# The VCD couplet of two identical coupled oscillators

Vibrational circular dichroism (VCD) is the difference between the absorption of left and right circularly polarised infrared light by a vibrational transition. Consider two identical vibrating groups, neither of which has any VCD by itself. Their coupling splits the common vibration into two lines with equal and opposite VCD, a pattern called a conservative couplet. We derive the positions and strengths of the two lines from the geometry of the pair, and then evaluate them for the two O–H stretches of a model of 2,3-butanediol.

## 1. Premises and conventions

SI units are used. A frequency is written as $\nu$, as the angular frequency $\omega=2\pi\nu$, or as the wavenumber $\tilde\nu=\nu/c$. The results hold under six premises.

1. **Identical oscillators.** Groups $j=1,2$ sit at points $\mathbf R_j$ of a rigid frame. Each has one harmonic vibration of angular frequency $\omega_0$, with a mass-weighted coordinate $Q_j$ measured from equilibrium and a conjugate momentum $P_j$. The separation vector is $\mathbf R_{12}=\mathbf R_2-\mathbf R_1$, and its length is $d$.
2. **Achiral oscillators.** The charges of group $j$ are constant and move along one straight line through $\mathbf R_j$, with unit vector $\mathbf u_j$. The two groups have the same charges and amplitudes, and differ in position and direction.
3. **Dipole coupling.** The vibrating dipoles interact as point dipoles in vacuum. Static forces are included in the equilibrium geometry and in $\omega_0$.
4. **Weak coupling.** The coupling energy $V_{12}$ is such that $\eta=V_{12}/\hbar\omega_0$ satisfies $|\eta|\ll1$. Energies are kept to first order in $\eta$ and states to zeroth order.
5. **Long wavelength.** A weak plane wave with propagation constant $k=\omega/c$ acts on each dipole through the electric field at $\mathbf R_j$. We take $kd\ll1$ and keep terms through first order in $kd$.
6. **Isotropic sample.** The molecules are independent, have fixed random orientations and start in the vibrational ground state. The refractive index is taken as 1.

Let $\hat{\boldsymbol\mu}$ and $\hat{\mathbf m}$ be the electric and magnetic dipole operators of the molecule. For a transition from the ground state $g$ to an excited state $e$, the dipole strength $D$ and the rotational strength $R$ are defined by

$$D=\left|\langle e|\hat{\boldsymbol\mu}|g\rangle\right|^2,\qquad R=\operatorname{Im}\left[\langle g|\hat{\boldsymbol\mu}|e\rangle\cdot\langle e|\hat{\mathbf m}|g\rangle\right].\tag{1}$$

Their units are C² m² and C² m³/s. Section 6 shows that $D$ sets the mean absorption and $R$ sets the VCD, which is counted as left minus right.

## 2. The dipole operators of one group

By premise 2, charge $q_\alpha$ of group $j$ is at

$$\mathbf r_\alpha=\mathbf R_j+(\xi_\alpha+l_\alpha Q_j)\,\mathbf u_j ,$$

where $\xi_\alpha$ is its equilibrium offset along the line and $l_\alpha$ is its displacement per unit $Q_j$. The constant part of the electric dipole $\sum_\alpha q_\alpha\mathbf r_\alpha$ has no matrix element between orthogonal states, so we drop it. The vibrating part is

$$\hat{\boldsymbol\mu}_j=\mathbf a_jQ_j,\qquad \mathbf a_j=\mathbf u_j\sum_\alpha q_\alpha l_\alpha .$$

The magnetic moment of moving charges is $\tfrac12\sum_\alpha q_\alpha\,\mathbf r_\alpha\times\dot{\mathbf r}_\alpha$. The potential energy does not contain the momenta, so $\dot Q_j=P_j$ and $\dot{\mathbf r}_\alpha=l_\alpha P_j\mathbf u_j$. Because $\mathbf u_j\times\mathbf u_j=0$, the part of $\mathbf r_\alpha$ along the line drops out of the cross product, which leaves

$$\hat{\mathbf m}_j=\tfrac12\,\mathbf R_j\times\mathbf a_j\,P_j .$$

The group therefore has no magnetic moment about its own centre. It has one about any origin that lies off its line of motion.

Introduce the operators $b_j^\dagger$ and $b_j$ that add and remove one vibrational quantum, with $[b_j,b_j^\dagger]=1$:

$$Q_j=\sqrt{\frac{\hbar}{2\omega_0}}\,(b_j+b_j^\dagger),\qquad P_j=i\sqrt{\frac{\hbar\omega_0}{2}}\,(b_j^\dagger-b_j).\tag{2}$$

The transition dipole of the group is its matrix element between zero and one quantum, the real vector $\boldsymbol\mu_j=\mathbf a_j\sqrt{\hbar/2\omega_0}$. Both groups have the same magnitude $|\boldsymbol\mu_j|=\mu$. In terms of this vector the operators are

$$\hat{\boldsymbol\mu}_j=\boldsymbol\mu_j\,(b_j+b_j^\dagger),\qquad \hat{\mathbf m}_j=\frac{i\omega_0}{2}\,\mathbf R_j\times\boldsymbol\mu_j\,(b_j^\dagger-b_j).\tag{3}$$

For one group alone, Eq. (1) gives $D=\mu^2$ and $R=\tfrac12\omega_0\,\boldsymbol\mu_j\cdot(\mathbf R_j\times\boldsymbol\mu_j)$. The second expression is zero, since a cross product is perpendicular to each of its factors. Any rotational strength of the pair must come from the electric moment of one group combined with the magnetic moment of the other.

## 3. The coupled modes

Insert the dipole operators of Eq. (3) into the electrostatic energy of two point dipoles. With the constant zero-point energy left out, the Hamiltonian is

$$H=\hbar\omega_0\,(b_1^\dagger b_1+b_2^\dagger b_2)+V_{12}\,(b_1+b_1^\dagger)(b_2+b_2^\dagger),\tag{4}$$

$$V_{12}=\frac{1}{4\pi\varepsilon_0d^3}\left[\boldsymbol\mu_1\cdot\boldsymbol\mu_2-\frac{3\,(\boldsymbol\mu_1\cdot\mathbf R_{12})(\boldsymbol\mu_2\cdot\mathbf R_{12})}{d^2}\right].\tag{5}$$

Write $|n_1n_2\rangle$ for the state with $n_1$ quanta in group 1 and $n_2$ quanta in group 2. The coupling has zero expectation value in $|00\rangle$, so the ground state does not shift in first order.

The states $|10\rangle$ and $|01\rangle$ have the same unperturbed energy. First-order degenerate perturbation theory then requires that $H$ be diagonalised within this pair. The terms $b_1b_2$ and $b_1^\dagger b_2^\dagger$ change the total number of quanta by two and have no matrix elements within it. The terms $b_1^\dagger b_2$ and $b_2^\dagger b_1$ move the quantum from one group to the other. In the basis $|10\rangle,|01\rangle$ the matrix is

$$\begin{pmatrix}\hbar\omega_0&V_{12}\\V_{12}&\hbar\omega_0\end{pmatrix}.$$

Multiplying it into the columns $(1,1)$ and $(1,-1)$ returns the same columns times $\hbar\omega_0+V_{12}$ and $\hbar\omega_0-V_{12}$. The normalised states and their transition frequencies are therefore

$$\boxed{\;|\pm\rangle=\frac{|10\rangle\pm|01\rangle}{\sqrt2},\qquad \nu_\pm=\nu_0\pm\frac{V_{12}}{h}\;}\tag{6}$$

In the $+$ mode the two coordinates oscillate in phase, and in the $-$ mode they oscillate in opposition. The $+$ mode is the upper line when $V_{12}>0$ and the lower line when $V_{12}<0$.

## 4. Dipole strengths

The molecular operators are the sums $\hat{\boldsymbol\mu}=\hat{\boldsymbol\mu}_1+\hat{\boldsymbol\mu}_2$ and $\hat{\mathbf m}=\hat{\mathbf m}_1+\hat{\mathbf m}_2$. Since $b_1^\dagger|00\rangle=|10\rangle$, $b_2^\dagger|00\rangle=|01\rangle$ and $b_j|00\rangle=0$, Eqs. (3) and (6) give

$$\langle\pm|\hat{\boldsymbol\mu}|00\rangle=\frac{\boldsymbol\mu_1\pm\boldsymbol\mu_2}{\sqrt2}.\tag{7}$$

Squaring this real vector gives the dipole strengths:

$$\boxed{\;D_\pm=\tfrac12\left|\boldsymbol\mu_1\pm\boldsymbol\mu_2\right|^2=\mu^2\pm\boldsymbol\mu_1\cdot\boldsymbol\mu_2\;}\tag{8}$$

Their sum is $2\mu^2$, the value for two uncoupled groups. The angle between the dipoles decides how this fixed total is shared. Parallel dipoles put all of it in the $+$ line, and perpendicular dipoles divide it equally.

## 5. Rotational strengths

The same steps applied to the magnetic operator give

$$\langle\pm|\hat{\mathbf m}|00\rangle=\frac{i\omega_0}{2\sqrt2}\left(\mathbf R_1\times\boldsymbol\mu_1\pm\mathbf R_2\times\boldsymbol\mu_2\right).$$

Insert this and Eq. (7) into the definition of $R$:

$$R_\pm=\frac{\omega_0}{4}\,(\boldsymbol\mu_1\pm\boldsymbol\mu_2)\cdot\left(\mathbf R_1\times\boldsymbol\mu_1\pm\mathbf R_2\times\boldsymbol\mu_2\right).$$

Of the four products, the two that involve a single group vanish, as in Section 2. The two cross terms remain:

$$R_\pm=\pm\frac{\omega_0}{4}\left[\boldsymbol\mu_1\cdot(\mathbf R_2\times\boldsymbol\mu_2)+\boldsymbol\mu_2\cdot(\mathbf R_1\times\boldsymbol\mu_1)\right].$$

A scalar triple product is unchanged by a cyclic shift of its factors and changes sign when two are exchanged. The first term in the bracket is thus $-\mathbf R_2\cdot(\boldsymbol\mu_1\times\boldsymbol\mu_2)$, and the second is $+\mathbf R_1\cdot(\boldsymbol\mu_1\times\boldsymbol\mu_2)$. The bracket equals $-T$, where

$$T=\mathbf R_{12}\cdot(\boldsymbol\mu_1\times\boldsymbol\mu_2).\tag{9}$$

With $\omega_0=2\pi c\tilde\nu_0$, the result is

$$\boxed{\;R_\pm=\mp\frac{\omega_0}{4}\,T=\mp\frac{\pi c\,\tilde\nu_0}{2}\,\mathbf R_{12}\cdot(\boldsymbol\mu_1\times\boldsymbol\mu_2)\;}\tag{10}$$

In Gaussian units the definition of the magnetic moment carries an extra factor $1/c$, and the prefactor becomes $\mp\pi\tilde\nu_0/2$.

Four consequences follow from Eq. (10).

- **The couplet is conservative.** The two rotational strengths add to zero.
- **The origin drops out.** The positions enter through their difference. Sliding either dipole along its own line also leaves $T$ unchanged, because $\boldsymbol\mu_1\times\boldsymbol\mu_2$ is perpendicular to both lines.
- **A planar pair has no rotational strength.** If the two dipoles and $\mathbf R_{12}$ lie in one plane, then $T=0$.
- **Mirror images have opposite rotational strengths.** A reflection preserves the scalar products in Eqs. (5) and (8) but reverses the triple product. The two images have the same frequencies and dipole strengths, and their rotational strengths cancel in an equal mixture.

## 6. From the strengths to the absorption

Let the beam travel along the unit vector $\mathbf n$, and let $\mathbf e_1,\mathbf e_2,\mathbf n$ be a right-handed orthonormal set. A circularly polarised wave is

$$\mathbf E=\operatorname{Re}\left[E_0\,\boldsymbol\epsilon_s\,e^{i(k\mathbf n\cdot\mathbf r-\omega t)}\right],\qquad \boldsymbol\epsilon_s=\frac{\mathbf e_1+is\,\mathbf e_2}{\sqrt2},\qquad s=\pm1 .$$

For $s=+1$ the field at a fixed point turns from $\mathbf e_1$ towards $\mathbf e_2$, which is anticlockwise for an observer facing the source. We call this wave left circular (L), and the wave with $s=-1$ right circular (R).

By premise 5 the interaction energy is $-\sum_j\hat{\boldsymbol\mu}_j\cdot\mathbf E(\mathbf R_j)$. Its part proportional to $e^{-i\omega t}$ drives absorption, with the matrix element $-E_0M_\pm/2$, where

$$M_\pm=\frac{1}{\sqrt2}\left[(\boldsymbol\mu_1\cdot\boldsymbol\epsilon_s)\,e^{ik\mathbf n\cdot\mathbf R_1}\pm(\boldsymbol\mu_2\cdot\boldsymbol\epsilon_s)\,e^{ik\mathbf n\cdot\mathbf R_2}\right].$$

The wave reaches the two groups with the phase difference $\delta=k\,\mathbf n\cdot\mathbf R_{12}$. To square $M_\pm$, write out the components along $\mathbf e_1$ and $\mathbf e_2$:

$$(\boldsymbol\mu_1\cdot\boldsymbol\epsilon_s)(\boldsymbol\mu_2\cdot\boldsymbol\epsilon_s^*)=\tfrac12\left[\boldsymbol\mu_{1\perp}\cdot\boldsymbol\mu_{2\perp}-is\,\mathbf n\cdot(\boldsymbol\mu_1\times\boldsymbol\mu_2)\right].$$

Here $\perp$ marks the part of a vector perpendicular to the beam. The cross term of $|M_\pm|^2$ is $\pm$ the real part of this product times $e^{-i\delta}$, so

$$|M_\pm|^2=\tfrac14\left(|\boldsymbol\mu_{1\perp}|^2+|\boldsymbol\mu_{2\perp}|^2\right)\pm\tfrac12\left[\boldsymbol\mu_{1\perp}\cdot\boldsymbol\mu_{2\perp}\cos\delta-s\,\mathbf n\cdot(\boldsymbol\mu_1\times\boldsymbol\mu_2)\sin\delta\right].\tag{11}$$

Equation (11) describes one oriented molecule. The term that distinguishes left from right needs both a twist between the dipoles, as seen along the beam, and a phase difference between the two sites. It vanishes for a beam perpendicular to $\mathbf R_{12}$.

Through first order in $kd$ we have $\cos\delta=1$ and $\sin\delta=\delta$. Averaging over molecular orientations is equivalent to averaging over beam directions, for which $\overline{n_an_b}$ is $1/3$ for equal Cartesian indices and zero otherwise. For any fixed vectors $\mathbf A$ and $\mathbf B$ this gives

$$\overline{(\mathbf n\cdot\mathbf A)(\mathbf n\cdot\mathbf B)}=\tfrac13\,\mathbf A\cdot\mathbf B,\qquad \overline{|\mathbf A_\perp|^2}=\tfrac23|\mathbf A|^2 .$$

The terms of Eq. (11) without $s$ combine into $\tfrac14|\boldsymbol\mu_{1\perp}\pm\boldsymbol\mu_{2\perp}|^2$, whose average is $D_\pm/3$. The term with $s$ averages to $\mp skT/6$. By premise 4 we set $k=\omega_0/c$ in this term, and comparison with Eq. (10) gives

$$\overline{|M_\pm|^2}=\frac13\left(D_\pm+\frac{2s}{c}\,R_\pm\right).\tag{12}$$

The rotational strength defined in Eq. (1) is thus the quantity that separates the two polarisations. A line with positive $R$ absorbs left circular light more strongly than right.

For a weak field, Fermi's golden rule gives the transition rate $\pi E_0^2|M_\pm|^2/2\hbar^2$ times a Dirac delta function of $\omega-\omega_\pm$. The absorption cross-section $\sigma$ is this rate multiplied by the photon energy $\hbar\omega$ and divided by the intensity $\varepsilon_0cE_0^2/2$. We change the variable to wavenumber and, as a further premise, replace the delta function of each line by the same profile $f$ of unit area. Define

$$x=\tilde\nu-\tilde\nu_0,\qquad v=\frac{V_{12}}{hc},\qquad K=\frac{\pi}{3\varepsilon_0\hbar c}.$$

The mean $\bar\sigma=(\sigma_L+\sigma_R)/2$ and the difference $\Delta\sigma=\sigma_L-\sigma_R$ are then

$$\bar\sigma=K\tilde\nu\left[D_+f(x-v)+D_-f(x+v)\right],\tag{13}$$

$$\Delta\sigma=\frac{4K\tilde\nu}{c}\left[R_+f(x-v)+R_-f(x+v)\right].\tag{14}$$

By the Beer–Lambert law for independent absorbers, absorbance is proportional to cross-section, number density and path length. The last two cancel in the ratio of differential to mean absorbance, which equals $\Delta\sigma/\bar\sigma$.

## 7. The shape of the couplet

Take for $f$ a Lorentzian of half-width $\gamma$ at half maximum:

$$f(x)=\frac{\gamma/\pi}{x^2+\gamma^2}.$$

Since $R_-=-R_+$, Eq. (14) contains the difference of two shifted profiles. Over a common denominator this is

$$f(x-v)-f(x+v)=\frac{4\gamma vx}{\pi N(x)},\qquad N(x)=x^4+2(\gamma^2-v^2)x^2+(\gamma^2+v^2)^2 .$$

The function $N$ is the product of the two Lorentzian denominators, so it is positive. Inserting $R_+$ from Eq. (10) gives

$$\frac{\Delta\sigma}{\tilde\nu}=-\frac{8\gamma\,K\tilde\nu_0\,T\,v\,x}{N(x)}.\tag{15}$$

This function is odd in $x$. It crosses zero at $\tilde\nu_0$ and has two lobes of equal area and opposite sign. It vanishes for $V_{12}=0$, where the two lines coincide and cancel.

We call a couplet positive when its low-wavenumber lobe is positive. That lobe has $x<0$, so **the sign of the couplet is the sign of the product $V_{12}T$**.

The extrema of $x/N$ satisfy $xN'=N$, which is a quadratic equation in $x^2$:

$$3x^4+2(\gamma^2-v^2)x^2-(\gamma^2+v^2)^2=0 .$$

Its positive root places the extrema at $x=\pm x_p$, with

$$x_p^2=\tfrac13\left[v^2-\gamma^2+2\sqrt{\gamma^4+\gamma^2v^2+v^4}\right].\tag{16}$$

For $|v|\gg\gamma$, $x_p$ tends to $|v|$ and the lobes sit on the two lines. For $|v|\ll\gamma$, $x_p$ tends to $\gamma/\sqrt3$, so the distance between the lobes is set by the linewidth. In this second limit Eq. (15) gives the lobe height

$$\left|\frac{\Delta\sigma}{\tilde\nu}\right|_{\max}=\frac{3\sqrt3}{2}\,\frac{K\tilde\nu_0\,|Tv|}{\gamma^2}.\tag{17}$$

The height of an unresolved couplet therefore measures the product of the rotational strength and the splitting.

## 8. Dependence on the dihedral angle

Choose the $z$ axis along $\mathbf R_{12}$, and let $\theta_j$, between 0 and $\pi$, be the angle from this axis to $\boldsymbol\mu_j$. Choose the other two axes so that

$$\boldsymbol\mu_1=\mu\,(\sin\theta_1,\;0,\;\cos\theta_1),\qquad \boldsymbol\mu_2=\mu\,(\sin\theta_2\cos\varphi,\;\sin\theta_2\sin\varphi,\;\cos\theta_2).$$

The dihedral angle $\varphi$ lies between $-\pi$ and $\pi$. For an observer looking from group 1 towards group 2, it is positive when the projection of the near dipole turns clockwise onto that of the far dipole. Substitution into Eqs. (5), (8) and (10) gives

$$V_{12}=\frac{\mu^2}{4\pi\varepsilon_0d^3}\left(\sin\theta_1\sin\theta_2\cos\varphi-2\cos\theta_1\cos\theta_2\right),\tag{18}$$

$$D_\pm=\mu^2\left[1\pm\left(\sin\theta_1\sin\theta_2\cos\varphi+\cos\theta_1\cos\theta_2\right)\right],\tag{19}$$

$$R_\pm=\mp\frac{\pi c\,\tilde\nu_0}{2}\,\mu^2d\,\sin\theta_1\sin\theta_2\sin\varphi .\tag{20}$$

Reversing $\varphi$ reverses both rotational strengths and leaves $V_{12}$ and $D_\pm$ unchanged, so it inverts the couplet. For $V_{12}>0$, a clockwise twist gives a positive couplet and an anticlockwise twist a negative one. For $V_{12}<0$ the two lines exchange places and the rule is reversed.

By Eq. (18), the coupling changes sign where $\cos\varphi=2\cot\theta_1\cot\theta_2$. If the right-hand side exceeds 1 in magnitude, there is no such angle, and the couplet changes sign just where $\sin\varphi$ does. For dipoles perpendicular to the line joining them, $V_{12}T$ is proportional to $\sin2\varphi$, and the couplet also reverses at $\varphi=\pm\pi/2$.

The direction in which $Q_2$ is counted as positive is a convention. Reversing it changes the signs of $\boldsymbol\mu_2$, $V_{12}$ and $T$, and exchanges the labels $+$ and $-$. The product $V_{12}T$ and the spectra of Eqs. (13) and (14) stay the same.

## 9. The terms dropped by weak coupling

The error due to premise 4 can be found by solving Eq. (4) without perturbation theory. By Eq. (2), its coupling term is $2\eta\omega_0^2Q_1Q_2$. Define $Q_\pm=(Q_1\pm Q_2)/\sqrt2$, and $P_\pm$ in the same way. Then $2Q_1Q_2=Q_+^2-Q_-^2$, and for $|\eta|<1/2$ the Hamiltonian separates into two independent oscillators with

$$\omega_\pm=\omega_0\sqrt{1\pm2\eta}=\omega_0\left(1\pm\eta-\tfrac12\eta^2+\dots\right).$$

In these coordinates the dipole operators of Section 2 are

$$\hat{\boldsymbol\mu}=\sum_\pm\frac{\mathbf a_1\pm\mathbf a_2}{\sqrt2}\,Q_\pm,\qquad \hat{\mathbf m}=\sum_\pm\frac{\mathbf R_1\times\mathbf a_1\pm\mathbf R_2\times\mathbf a_2}{2\sqrt2}\,P_\pm .$$

The matrix elements of $Q_\pm$ and $P_\pm$ from zero to one quantum are $\sqrt{\hbar/2\omega_\pm}$ and $i\sqrt{\hbar\omega_\pm/2}$. The dipole strength contains the square of the first, so Eq. (8) acquires the factor $\omega_0/\omega_\pm=1\mp\eta+\dots$. The rotational strength contains their product, $i\hbar/2$, in which the frequency cancels. The vector algebra of Section 5 then gives

$$R_\pm=\mp\frac{\hbar}{8}\,\mathbf R_{12}\cdot(\mathbf a_1\times\mathbf a_2)=\mp\frac{\omega_0}{4}\,T .$$

To leading order, the frequencies of Eq. (6) have a relative error $\eta^2/2$ and the dipole strengths of Eq. (8) a relative error $|\eta|$. Equation (10) needs no correction, provided it is written with the uncoupled frequency $\omega_0$ for both lines.

## 10. Illustration: O–H stretches of model 2,3-butanediol conformers

We represent 2,3-butanediol, CH₃–CH(OH)–CH(OH)–CH₃, by its chain H–O–C–C–O–H. Each O–H stretch is a point dipole at the midpoint of the bond, directed from O to H, and the remaining atoms carry no transition dipole. All the parameters below are assumed, so the results are those of the model.

| Assumed parameter | Value |
|---|---|
| C–C length $l_{CC}$ | 0.15 nm |
| C–O length $l_{CO}$ | 0.14 nm |
| O–H length $l_{OH}$ | 0.10 nm |
| C–C–O and C–O–H angles $\beta$ | 110° |
| Uncoupled wavenumber $\tilde\nu_0$ | 3600 cm⁻¹ |
| Transition dipole $\mu$ | 2 × 10⁻³¹ C m |
| Half-width $\gamma$ | 10 cm⁻¹ |

A conformer is specified by the O–C–C–O torsion angle $\tau$ and the C–C–O–H torsion angle $\chi$, both signed by the clockwise rule of Section 8. We give $\chi$ the same value at both ends. The chain then has a twofold axis that exchanges the two O–H groups, which makes them identical as premise 1 requires.

To build the geometry, take new axes with the C–C bond along $z$ and centred on the origin. Start with the upper C–O bond in the $xz$ plane, along $\mathbf w=(\sin\beta,0,-\cos\beta)$. The unit vector perpendicular to $\mathbf w$ that marks $\chi=0$ is $\mathbf p=(-\cos\beta,0,-\sin\beta)$. The direction and midpoint of the upper O–H bond are

$$\mathbf u=-\cos\beta\;\mathbf w+\sin\beta\,(\cos\chi\;\mathbf p+\sin\chi\;\mathbf w\times\mathbf p),$$

$$\mathbf r=\left(0,0,\tfrac12l_{CC}\right)+l_{CO}\,\mathbf w+\tfrac12l_{OH}\,\mathbf u .$$

Rotating $\mathbf u$ and $\mathbf r$ by $\tau/2$ about $z$ gives $\mathbf u_2$ and $\mathbf R_2$. A half turn about the $x$ axis, which reverses the $y$ and $z$ components, then gives $\mathbf u_1$ and $\mathbf R_1$. The dipoles are $\boldsymbol\mu_j=\mu\mathbf u_j$, and the symmetry makes $\theta_2=\pi-\theta_1$.

The table evaluates Eqs. (5), (8), (10), (13), (14) and (16) for three assumed pairs of torsion angles. Its last two rows refer to the low-wavenumber lobe, at $x=-x_p$.

| Quantity | Conformer A | Conformer B | Conformer C |
|---|---|---|---|
| $\tau$ (assumed) | 60° | 60° | 180° |
| $\chi$ (assumed) | −60° | 30° | −60° |
| $d$ (nm) | 0.230 | 0.271 | 0.377 |
| $\theta_1$ | 61.7° | 95.4° | 102.4° |
| $\varphi$ | -41.3° | 146.8° | 67.2° |
| $v$ (cm⁻¹) | 1.54 | −0.734 | 0.156 |
| $D_+/\mu^2$ | 1.359 | 0.162 | 1.325 |
| $D_-/\mu^2$ | 0.641 | 1.838 | 0.675 |
| $R_+/c\mu^2=-R_-/c\mu^2$ | 6.65 × 10⁻⁵ | −8.33 × 10⁻⁵ | −1.88 × 10⁻⁴ |
| $x_p$ (cm⁻¹) | 5.91 | 5.80 | 5.77 |
| $\Delta\sigma$ (cm²) | −8.95 × 10⁻²⁴ | −5.42 × 10⁻²⁴ | 2.60 × 10⁻²⁴ |
| $\Delta\sigma/\bar\sigma$ | −3.70 × 10⁻⁵ | −2.24 × 10⁻⁵ | 1.02 × 10⁻⁵ |

Among the three conformers, the largest $|\eta|$ is 4.3 × 10⁻⁴ and the largest $kd$ is 8.5 × 10⁻⁴, in keeping with premises 4 and 5. In each, the splitting $2|v|$ is smaller than $\gamma$, and the lobes lie farther apart than the lines.

**Conformer A** has an anticlockwise twist, with $T/\mu^2$ equal to −0.118 nm, and a positive coupling. Its in-phase mode is the upper line, at 3601.5 cm⁻¹, with a rotational strength of 7.97 × 10⁻⁵⁸ C² m³/s. The out-of-phase mode lies at 3598.5 cm⁻¹ and has the opposite rotational strength. The couplet is negative.

**Conformer B** has the same O–C–C–O torsion as A, but its O–H dipoles have a clockwise twist, so $R_+$ has the opposite sign. Its coupling is negative, which puts the in-phase mode below the out-of-phase mode. The two sign changes cancel, and the couplet is again negative.

**Conformer C** has a clockwise twist and a positive coupling, so its couplet is positive. It has the largest rotational strengths of the three in magnitude, but the smallest splitting. Its product $|Tv|$ is the smallest, and in agreement with Eq. (17) it gives the weakest VCD signal.

The offset $x=\tilde\nu-\tilde\nu_0$ runs across the O–H band in the plot, which shows $\Delta\sigma$ from Eq. (15) for the three conformers at $\tilde\nu_0$ = 3600 cm⁻¹ and $\gamma$ = 10 cm⁻¹. The couplets of A and B are negative and that of C is positive, with heights that follow $|Tv|$. Although the splittings differ widely, all three have their extrema close to $x=\pm\gamma/\sqrt3$, or ±5.77 cm⁻¹, because the linewidth sets the distance between the lobes of an unresolved couplet.

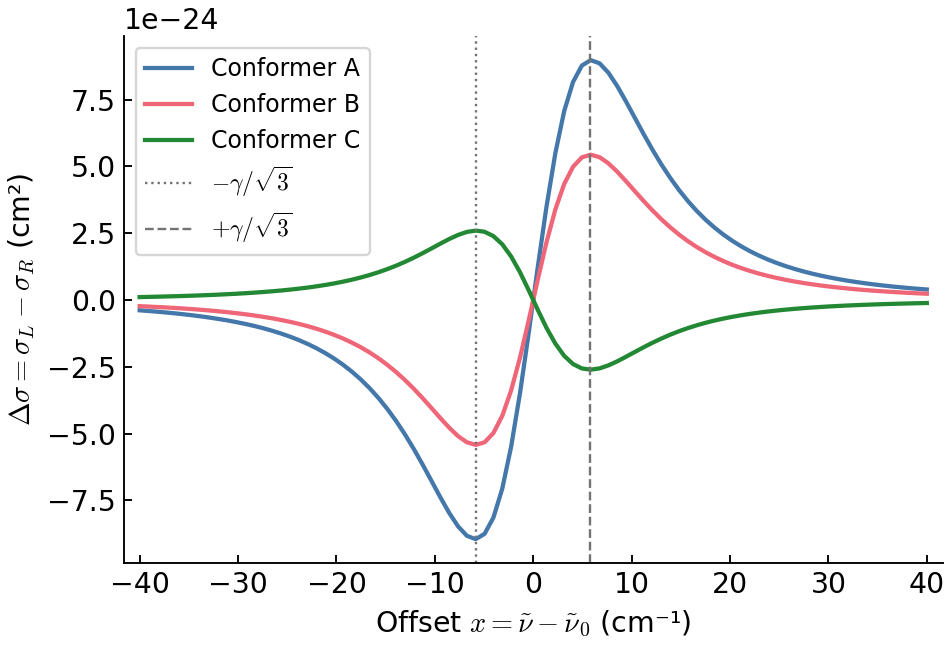

